# One partly switched patch, five changes

**Lecturer:** A phase-change patch lies on a waveguide and is crystalline at first. A short pulse at 1550 nm enters at $x=0$, and a weak read pulse of the same wavelength follows later. Change one parameter at a time: does the read transmission rise or fall, and by what factor?

These are the premises of the model:

- The guided energy decays with coefficient $A_c$ in crystalline and $A_a$ in amorphous material, with $0<A_a<A_c$. All the loss is absorption in the patch, and there are no reflections.
- The coefficient stays at $A_c$ until the write pulse has passed, and heat does not spread along the patch.
- A slice turns amorphous if it absorbs at least the energy $q$ per unit length. The read pulse switches nothing.

**Student:** How does $q$ translate into a threshold for the pulse energy?

**Lecturer:** Through the absorption. The pulse energy at depth $x$ is $Ee^{-A_cx}$, so a slice absorbs $A_cEe^{-A_cx}$ per unit length. It switches if the energy reaching it is at least $E_{th}=q/A_c$. For $E\ge E_{th}$ the switched length is therefore

$$\ell=\frac{1}{A_c}\ln\frac{E}{E_{th}},\qquad \ell\le L.$$

The read pulse crosses $\ell$ of amorphous and $L-\ell$ of crystalline material:

$$T=e^{-A_a\ell-A_c(L-\ell)}=e^{-A_cL}\left(\frac{E}{E_{th}}\right)^{1-A_a/A_c}.$$

This holds for $E_{th}\le E\le E_{th}e^{A_cL}$. Above that range the whole patch is amorphous and $T=e^{-A_aL}$.

**Student:** And the starting point?

**Lecturer:** A model patch of length $L=$ 4 µm and a pulse of $E=$ 150 pJ. The assumed parameters are $A_c=$ 0.5 µm⁻¹, $A_a=$ 0.05 µm⁻¹ and $q=$ 50 pJ/µm. They give $E_{th}=$ 100 pJ, $\ell=$ 0.811 µm and $T=$ 0.195. Full switching needs 739 pJ.

## Change 1: double the pulse energy

**Student:** Twice the energy switches twice the length. Surely that is just energy conservation.

**Lecturer:** Energy conservation makes the absorbed and transmitted energies add up to $E$; it does not say where energy is absorbed. The pulse decays exponentially, so doubling $E$ moves the front deeper by a fixed step, $\ln 2/A_c$, as long as the new front is still inside the patch. Along that step $A_a$ replaces $A_c$, so $T$ rises.

Over the step the crystalline loss alone would be a factor 2. Removing it would double $T$, but the amorphous loss takes part of that back. The gain must lie between 1 and 2.

**Student:** Then calculate it.

**Lecturer:** The factor is $2^{1-A_a/A_c}=$ 1.87. The front moves to 2.20 µm, still inside the patch, and $T$ becomes 0.364.

## Change 2: raise the pulse energy to 1000 pJ

**Student:** The same power law again, with a larger ratio.

**Lecturer:** Compare with the energy for full switching first. This pulse exceeds it, so the front would lie beyond the end of the patch. $T$ rises, but it stops at the value of a fully amorphous patch.

The power law would give 1.08, more than the light sent in. The correct value is $e^{-A_aL}=$ 0.819, a factor 4.20 above the start.

## Change 3: lengthen the patch to 5 µm

**Student:** More material can switch, so the pulse should open a larger contrast.

**Lecturer:** More material is present, but the pulse reaches its threshold at the same depth. The added piece lies behind the front and remains crystalline. So $T$ falls by the crystalline loss of that piece:

$$\frac{T'}{T}=e^{-A_c\,\Delta L}.$$

The factor is 0.607, and $T$ becomes 0.118.

**Student:** And the contrast?

**Lecturer:** Divide by the transmission before writing, $e^{-A_cL}$. What remains is $(E/E_{th})^{1-A_a/A_c}=$ 1.44, without any $L$. So lengthening this partly switched patch leaves the contrast unchanged.

## Change 4: double the amorphous absorption

**Student:** A more absorbing amorphous phase takes up more of the write pulse, so the front must retreat.

**Lecturer:** By the premises, the write pulse meets crystalline material throughout. Neither $E_{th}$ nor $\ell$ contains $A_a$, so the front stays put. The read pulse does cross the amorphous section, so $T$ falls, and the extra loss acts on $\ell$ alone:

$$\frac{T'}{T}=e^{-\Delta A_a\,\ell}.$$

With $A_a$ raised to 0.100 µm⁻¹, the factor is 0.960 and $T$ becomes 0.187.

## Change 5: raise the crystalline absorption

**Student:** This one is easy. More absorption means less light.

**Lecturer:** For which pulse? The write pulse also deposits more energy in the first slice. With $q$ and $A_a$ fixed, $E_{th}=q/A_c$ falls. Put that into the logarithm of $T$:

$$\ln T=-A_cL+\left(1-\frac{A_a}{A_c}\right)\ln\frac{A_cE}{q}.$$

The first term falls as $A_c$ grows. In the second, both factors grow for $E>E_{th}$.

**Student:** So the sign is undecided?

**Lecturer:** It depends on the length. The fall is $\Delta A_c\,L$, proportional to $L$, while the rise does not contain $L$. A long patch darkens. A short one can brighten, provided it is still partly crystalline. The two effects balance at

$$L^*=\frac{1}{\Delta A_c}\,\Delta\!\left[\left(1-\frac{A_a}{A_c}\right)\ln\frac{A_cE}{q}\right],$$

where $\Delta$ means the new value minus the old one.

For an assumed increase to $A_c=$ 0.6 µm⁻¹, $L^*=$ 1.74 µm. Our patch is longer, so $T$ falls, to 0.155, a factor 0.798.

**Student:** I want to see the opposite sign before I believe it.

**Lecturer:** Take a patch of 1.2 µm and keep everything else. The front moves from 0.811 to 0.980 µm, so both states are partly switched. The transmission rises from 0.791 to 0.834.

The two curves cross at $L^*=$ 1.74 µm: just to the left of it the patch with the larger $A_c$ transmits more, to the right it transmits less. They show the read transmission against the patch length for the two values of $A_c$, with $E=$ 150 pJ, $q=$ 50 pJ/µm and $A_a=$ 0.05 µm⁻¹ held fixed. Up to 0.811 µm they coincide, because there the whole patch is amorphous in both cases.

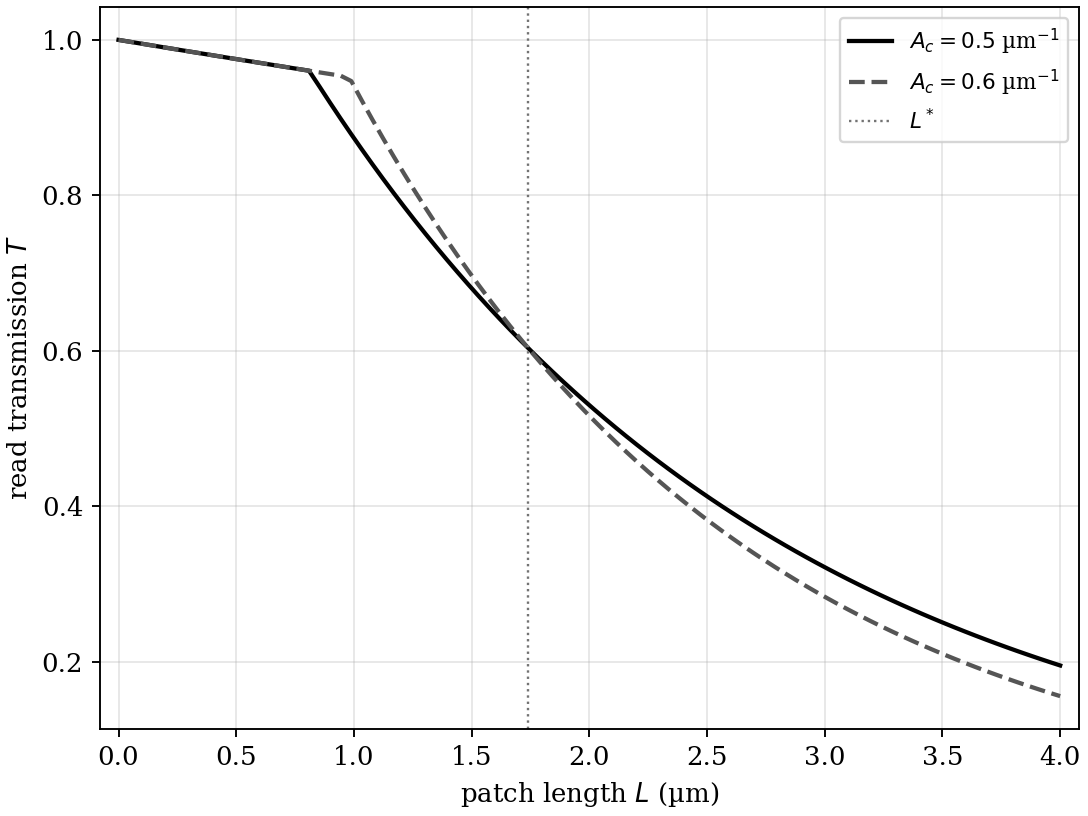

**Student:** And if I had held $E_{th}$ fixed instead of $q$?

**Lecturer:** Then you would have changed two parameters, since $q=A_cE_{th}$ would have to grow with $A_c$.

## The predictions together

| Change to the 4 µm patch | Reason | New $T$ | Factor |
|---|---|---|---|
| Energy doubled | front advances by $\ln2/A_c$ | 0.364 | 1.87 |
| Energy 1000 pJ | patch fully amorphous | 0.819 | 4.20 |
| Length 5 µm | added piece stays crystalline | 0.118 | 0.607 |
| $A_a$ doubled | same front, more read loss | 0.187 | 0.960 |
| $A_c$ raised to 0.6 µm⁻¹ | $L>L^*$, so the added loss wins | 0.155 | 0.798 |

**Student:** So I locate the front first, and then ask what the read pulse crosses.

**Lecturer:** Yes. The write pulse sets $\ell$ through $E$, $q$ and $A_c$. The read pulse then adds the losses of the two sections, and the sign of each change follows from those two steps.